# Are two half-size sense amplifiers better than one large one?

**Question**

An SRAM column delivers a differential bit-line swing of 30 mV to a large-area sense amplifier whose input offset has a standard deviation of 5 mV. Suppose I spend the same area on two amplifiers of half the size, measure both once, and use the better one from then on.

Both have to be bad for the column to fail, which pushes the failure probability down. But each has a wider offset distribution, which pushes it up. Which effect wins, and by how much? Does the failure probability get squared? And what happens if I divide the area among $K$ amplifiers?

---

**Answer**

In the model below the pair wins by a factor of 4.04, and the failure probability is not squared. At fixed $K$ and large swing, dividing the area leaves the Gaussian exponent unchanged and improves the prefactor. Eight problems lead from the premises to your numbers.

**Premises**

1. *Decision.* The input is $+\Delta V$ or $-\Delta V$ according to the stored bit, with $\Delta V>0$. The amplifier returns the sign of the input plus its static, input-referred offset $V$. There is no time-dependent noise, and $\Delta V$ is the same for every $K$.
2. *Offset.* An amplifier consists of small patches of equal area. Each patch contributes an independent Gaussian voltage of mean zero and variance $s^2$, and the offset is the mean of these contributions. A single amplifier that fills the whole area $A$ has an offset of standard deviation $\sigma$.
3. *Selection.* The amplifier with the smallest $|V|$ is identified without error and is used for both data values. The selection circuit adds no offset, and it occupies no area unless an overhead is stated.
4. *Failure.* A column fails if the amplifier in use misreads at least one of the two data values. Probabilities refer to the ensemble of fabricated columns.

The normalized swing, the standard Gaussian density and its upper tail are

$$z=\frac{\Delta V}{\sigma},\qquad \varphi(t)=\frac{e^{-t^2/2}}{\sqrt{2\pi}},\qquad Q(x)=\int_x^\infty\varphi(t)\,dt=\frac12\,\mathrm{erfc}\frac{x}{\sqrt2}.$$

### Problem 1. One large amplifier

*Find the failure probability $P_1$ of a column with a single amplifier of area $A$.*

**Solution.** The input $+\Delta V$ is misread if $\Delta V+V<0$, that is, if $V<-\Delta V$. The input $-\Delta V$ is misread if $V>\Delta V$. The column therefore fails if $|V|>\Delta V$; the boundary case has probability zero.

As a mean of independent Gaussian variables, $V$ is Gaussian, with mean zero and standard deviation $\sigma$. The two ways of failing exclude each other, and by symmetry each has probability $Q(\Delta V/\sigma)$. Hence

$$P_1=2Q(z).\tag{1}$$

The factor of two comes from requiring that both data values be read correctly.

### Problem 2. The price of a smaller amplifier

*Divide the area into $K$ equal amplifiers. Find the joint distribution of their offsets $V_1,\dots,V_K$.*

**Solution.** Let the whole area contain $N$ patches, with $N$ a multiple of $K$. Variances of independent variables add, so the mean over all the patches has the variance

$$\sigma^2=\frac{Ns^2}{N^2}=\frac{s^2}{N}.$$

Since $N$ is proportional to the area, this is Pelgrom's area law: the offset variance is inversely proportional to the area. An amplifier of area $A/K$ averages over $N/K$ patches, so its variance is $Ks^2/N$ and its standard deviation is

$$\sigma_K=\sigma\sqrt K.\tag{2}$$

Different amplifiers share no patch. The offsets $V_i$ are therefore independent Gaussian variables, each with mean zero and standard deviation $\sigma_K$.

The mean of the $K$ small offsets is the mean over all $N$ patches, which is the offset of the large amplifier. The two designs thus use the same $K$ random voltages in different ways: the large amplifier averages them, and the redundant design picks the one closest to zero.

### Problem 3. The best of $K$

*Find the failure probability $P_K$ of a column that uses the best of the $K$ small amplifiers.*

**Solution.** Measured in units of $\sigma_K$, the swing is $\Delta V/\sigma_K=z/\sqrt K$. By the argument of Problem 1, a given small amplifier is bad with probability $2Q(z/\sqrt K)$.

The selected amplifier has the offset magnitude $\min_i|V_i|$. This minimum exceeds $\Delta V$ if and only if every $|V_i|$ exceeds $\Delta V$. The $K$ events are independent, so their probabilities multiply:

$$\boxed{P_K=\left[2Q\!\left(\frac{z}{\sqrt K}\right)\right]^K}\tag{3}$$

Under the four premises this holds for every $z>0$ and every positive integer $K$, and it reduces to (1) at $K=1$. The two competing effects are the $\sqrt K$ in the argument, which raises the probability, and the power $K$, which lowers it.

### Problem 4. The Gaussian tail, with error bounds

*For $x>0$, separate the exponential factor from $Q(x)$ and bound what remains.*

**Solution.** Substitute $t=x+u/x$ in the integral for $Q$. Then $dt=du/x$ and

$$\frac{t^2}{2}=\frac{x^2}{2}+u+\frac{u^2}{2x^2},$$

which gives

$$Q(x)=\frac{\varphi(x)}{x}\,R(x),\qquad R(x)=\int_0^\infty e^{-u}\,e^{-u^2/(2x^2)}\,du.\tag{4}$$

For each $u>0$ the second exponential lies between 0 and 1 and grows with $x$. Consequently $0<R(x)<1$, and $R$ is strictly increasing.

For closer bounds use $1-w<e^{-w}<1-w+w^2/2$, valid for $w>0$, with $w=u^2/(2x^2)$. Since $\int_0^\infty u^n e^{-u}du=n!$, the term $w$ integrates to $2!/(2x^2)=1/x^2$ and the term $w^2/2$ to $4!/(8x^4)=3/x^4$. Therefore

$$1-\frac1{x^2}<R(x)<1-\frac1{x^2}+\frac3{x^4}.\tag{5}$$

### Problem 5. What happens to the exponent

*Find the large-$z$ form of $P_K$, a condition for its use, and the gain $G_K=P_1/P_K$.*

**Solution.** Put $x=z/\sqrt K$ in (4). One small amplifier is bad with probability

$$2Q\!\left(\frac z{\sqrt K}\right)=\sqrt{\frac{2{K}}{\pi z^2}}\;e^{-z^2/(2{K})}\,R\!\left(\frac z{\sqrt K}\right).$$

Shrinking the amplifier has divided the exponent by $K$. Raising the expression to the power $K$ multiplies the exponent by $K$ again, so that

$$P_K=\tilde P_K\,R\!\left(\frac z{\sqrt K}\right)^{K},\qquad \boxed{\tilde P_K=\left(\frac{2{K}}{\pi z^2}\right)^{K/2}e^{-z^2/2}}\tag{6}$$

For $z>\sqrt K$, the lower bound in (5) and Bernoulli's inequality give $R^K>(1-K/z^2)^K\ge 1-K^2/z^2$. Together with $R<1$ this yields

$$1-\frac{K^2}{z^2}<\frac{P_K}{\tilde P_K}<1.\tag{7}$$

Thus $\tilde P_K$ is an upper bound, and $P_K\approx\tilde P_K$ for $z\gg K$. The weaker condition $z\gg\sqrt K$ brings each single factor $R$ close to 1, with $\ln R\approx-K/z^2$ by (5). The $K$ factors then accumulate to $\ln(P_K/\tilde P_K)\approx-K^2/z^2$, which is why the condition on the product is $z\gg K$.

From (6) and (7), at any fixed $K$,

$$\lim_{z\to\infty}\frac{\ln P_K}{z^2}=-\frac12 .$$

The reason can be read from the joint density. In the variables $y_i=V_i/\sigma_K$ it is proportional to $\exp(-\tfrac12\sum_i y_i^2)$, and failure requires $|y_i|>z/\sqrt K$ for all $i$. The points of this region's boundary nearest to the origin are its corners, at the squared distance $K\cdot z^2/K=z^2$. That distance does not depend on $K$.

The exponential cancels in the gain, which for $z\gg K$ becomes

$$G_K\approx\frac{\tilde P_1}{\tilde P_K}=K^{-K/2}\left(\frac{\pi z^2}{2}\right)^{(K-1)/2},\qquad G_2\approx z\sqrt{\frac\pi8}.\tag{8}$$

At fixed $K$ the gain grows as the power $z^{K-1}$. It comes from the prefactor in (6).

### Problem 6. Can dividing the area make things worse?

*Decide whether $P_K<P_1$ for $K\ge2$ at every $z>0$, without assuming that $z$ is large.*

**Solution.** Differentiate the logarithm of (3), using $Q'=-\varphi$ and then (4), with $x=z/\sqrt K$:

$$-\frac{d\ln P_K}{dz}=\sqrt K\,\frac{\varphi(x)}{Q(x)}=\frac{z}{R(z/\sqrt K)}.$$

The middle expression tends to $\sqrt{2{K}/\pi}$ as $z\to0$, so it can be integrated from zero. At zero swing $P_K=1$, and hence

$$-\ln P_K(z)=\int_0^z\frac{y\,dy}{R(y/\sqrt K)}.\tag{9}$$

Increasing $K$ lowers the argument of $R$ at every $y>0$. Because $R$ is strictly increasing, this lowers $R$ and raises the integrand. It follows that

$$P_1>P_2>P_3>\dots\qquad\text{for every }z>0.$$

Under the premises, selecting the best amplifier gives a lower failure probability than averaging, at any swing.

The ordering that follows from (9) means that the gain $G_K=P_1/P_K$ exceeds 1 and rises with $K$, as the plot against $z$ shows for $K=2$, 3 and 4 at fixed total area and without overhead. On the logarithmic axes the exact curves from (3) approach the straight lines of slope $K-1$ given by (8) when $z\gg K$; at small swing those lines fall below 1, but the exact gain does not. At your swing, $z$ = 6.0, the pair gains a factor of 4.04.

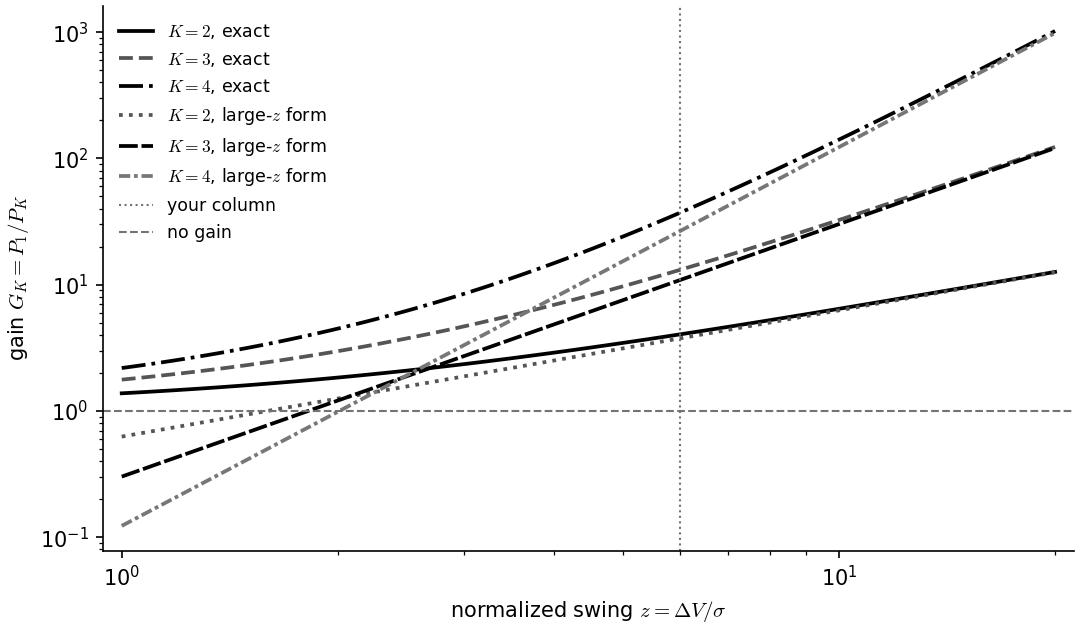

### Problem 7. What the gain is worth in swing or area

*For $K\ge2$, how far can the swing be reduced before the redundant design fails as often as the large amplifier does at full swing? Alternatively, what fraction $f$ of the area may the selection circuit take?*

**Solution.** By (9), $P_K$ falls continuously and strictly from 1 as the swing grows, and by Problem 6 it is below $P_1(z)$ on reaching $z$. There is therefore one value $z_*$ between 0 and $z$ with

$$P_K(z_*)=P_1(z).\tag{10}$$

The swing can be reduced to $\Delta V_*=\sigma z_*$.

Now keep the full swing and let the selection circuit take the area $fA$. Each amplifier has the area $(1-f)A/K$, and the area law gives it the standard deviation $\sigma\sqrt{K/(1-f)}$. The failure probability is then (3) with $z$ replaced by $z\sqrt{1-f}$. It equals $P_1(z)$ at the break-even overhead

$$f_*=1-\frac{z_*^2}{z^2}.\tag{11}$$

To bound this, write $G_K=P_K(z_*)/P_K(z)$ and use (9) with $R<1$:

$$\ln G_K=\int_{z_*}^{z}\frac{y\,dy}{R(y/\sqrt K)}>\frac{z^2-z_*^2}{2}.$$

Dividing by $z^2/2$ gives

$$f_*<\frac{2\ln G_K}{z^2}.\tag{12}$$

By (8), $\ln G_K$ grows logarithmically with $z$ at fixed $K$. The overhead that the redundant design can afford therefore tends to zero as $z\to\infty$.

### Problem 8. Your column

*Evaluate the two designs for $K$ = 2, a swing of 30 mV and a large-amplifier offset of standard deviation 5 mV.*

**Solution.** The normalized swing is $z$ = 6.0. Equations (2), (3), (6) and (7) give the following values for the model.

| Quantity | One large amplifier | Best of two |
|---|---|---|
| Area of each amplifier | $A$ | $A/2$ |
| Offset standard deviation (mV) | 5 | 7.07 |
| Swing in standard deviations | 6 | 4.24 |
| Probability that a given amplifier is bad | 1.97 × 10⁻⁹ | 2.21 × 10⁻⁵ |
| Column failure probability $P_K$ | 1.97 × 10⁻⁹ | 4.88 × 10⁻¹⁰ |
| Large-$z$ form $\tilde P_K$ | 2.03 × 10⁻⁹ | 5.39 × 10⁻¹⁰ |
| Ratio $P_K/\tilde P_K$ | 0.974 | 0.906 |
| Lower bound $1-K^2/z^2$ on that ratio | 0.972 | 0.889 |

Each half-size amplifier is 1.12 × 10⁴ times as likely to be bad as the large one. Requiring both to be bad more than compensates for this and leaves the gain $G_2$ = 4.04. The large-$z$ formula (8) gives 3.76. Both entries for $\tilde P_K$ contain the same factor $e^{-z^2/2}$ = 1.52 × 10⁻⁸; their prefactors are 0.133 and 0.0354.

The squared probability, $P_1^2$ = 3.89 × 10⁻¹⁸, belongs to the best of two *full-size* amplifiers, which occupy twice the area. A single amplifier of that doubled area has the standard deviation $\sigma/\sqrt2$ and fails with probability $2Q(\sqrt2\,z)$ = 2.15 × 10⁻¹⁷. By (4), both of these probabilities carry the factor $e^{-z^2}$, so the doubling of the exponent comes from the doubling of the area.

At the original area, solving (10) gives $z_*$ = 5.77. The pair matches the large amplifier at a swing of 28.9 mV, a saving of 1.13 mV. If the swing is kept at 30 mV instead, the break-even overhead (11) is 7.38 % of the area, below the bound of 7.76 % from (12). With an assumed overhead of $f$ = 0.1, the model pair fails with probability 3.25 × 10⁻⁹, which is higher than that of the single amplifier.

At equal total area and without overhead, the best of two lowers the failure probability from 1.97 × 10⁻⁹ to 4.88 × 10⁻¹⁰, a factor of 4.04. It remains the better design as long as the selection circuit takes less than 7.38 % of the area.